**The vacancy floor in the nitridation bound**

Consider a dilute boron marker buried in silicon and far from the surfaces. During nitridation at fixed temperature for a time t, its diffusivity D(t′) is uniform across the marker. Let S_I and S_V be the interstitial and vacancy concentrations divided by their equilibrium values. Let D* be the equilibrium diffusivity and f the fraction of D* carried by interstitials, the rest being carried by vacancies. With each contribution proportional to its defect concentration,

D(t′)/D* = f S_I(t′) + (1 − f) S_V(t′).

The variance of the marker grows at the rate 2D(t′), so its total growth divided by 2D*t is the time average

r = f ⟨S_I⟩ + (1 − f) ⟨S_V⟩.

**Where the assumption enters**

Since S_I ≥ 0, the first term can be dropped:

r ≥ (1 − f) ⟨S_V⟩.

The assumption examined here is S_V ≥ 1. It enters at this point and replaces ⟨S_V⟩ by 1, which gives

f ≥ 1 − r for r < 1.

No relation between S_I and S_V has been used, so the bound holds whatever the interstitial–vacancy recombination rate. For r = 0.5 it gives f ≥ 0.500.

Local equilibrium adds the condition S_I S_V = 1. For a constant S_V = s ≥ 1,

r = f/s + (1 − f)s, so r − 1 = (s − 1)[(1 − f) − f/s].

If f ≤ 1/2, the right side is not negative, so r < 1 requires f > 1/2. The inequality r ≥ 2√[f(1 − f)] then gives

f ≥ [1 + √(1 − r²)]/2.

This is 0.933 for the same r. For 0 < r < 1, √(1 − r²) > 1 − r, so the right side exceeds 1 − r/2 and hence 1 − r. The bound without mass action is therefore the weaker one.

**Dropping the floor**

Suppose the marker region starts with a vacancy deficit that decays during the anneal. Replace S_V ≥ 1 by

S_V(t′) ≥ 1 − d exp(−t′/τ), 0 ≤ d < 1.

Averaging from 0 to t gives ⟨S_V⟩ ≥ 1 − δ, with

δ = d (τ/t)[1 − exp(−t/τ)].

The inequality for r now yields

f ≥ 1 − r/(1 − δ) = 1 − r − rδ/(1 − δ).

Expanding in δ,

f ≥ 1 − r − rδ + O(δ²).

The first correction is −rδ: a vacancy deficit lowers the bound, in proportion to its time average. For r ≤ 1 − δ the full bound is attained when S_I = 0 and S_V equals its new floor throughout, so these premises permit no stronger one.

**Size for the boron marker**

Take an assumed initial deficit d = 0.2, an assumed decay time τ = 20 min and an assumed anneal time t = 60 min. Then δ = 0.0633, and for r = 0.5:

| Quantity | Value |
|---|---|
| Bound with S_V ≥ 1 | 0.500 |
| First correction, −rδ | −0.0317 |
| Full correction, −rδ/(1 − δ) | −0.0338 |
| Bound with the decaying deficit | 0.466 |

In this model the interstitial fraction guaranteed by the marker falls from 0.500 to 0.466. For given d and τ, the bound still uses no relation between S_I and S_V.

The full bound with the decaying deficit is compared with its first-order form and with the bound for S_V ≥ 1, as the anneal time t varies at fixed r = 0.5, d = 0.2 and τ = 20 min. Both curves rise towards the S_V ≥ 1 bound as t grows. The first-order form lies above the full bound, most visibly for short anneals, and so slightly overstates the guaranteed interstitial fraction.

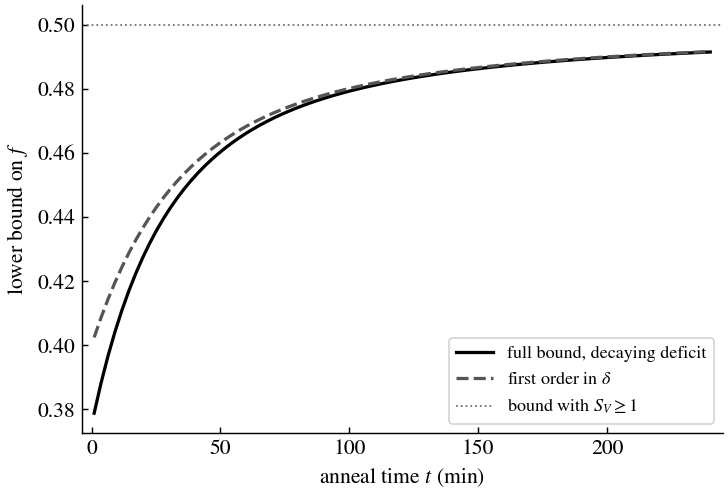

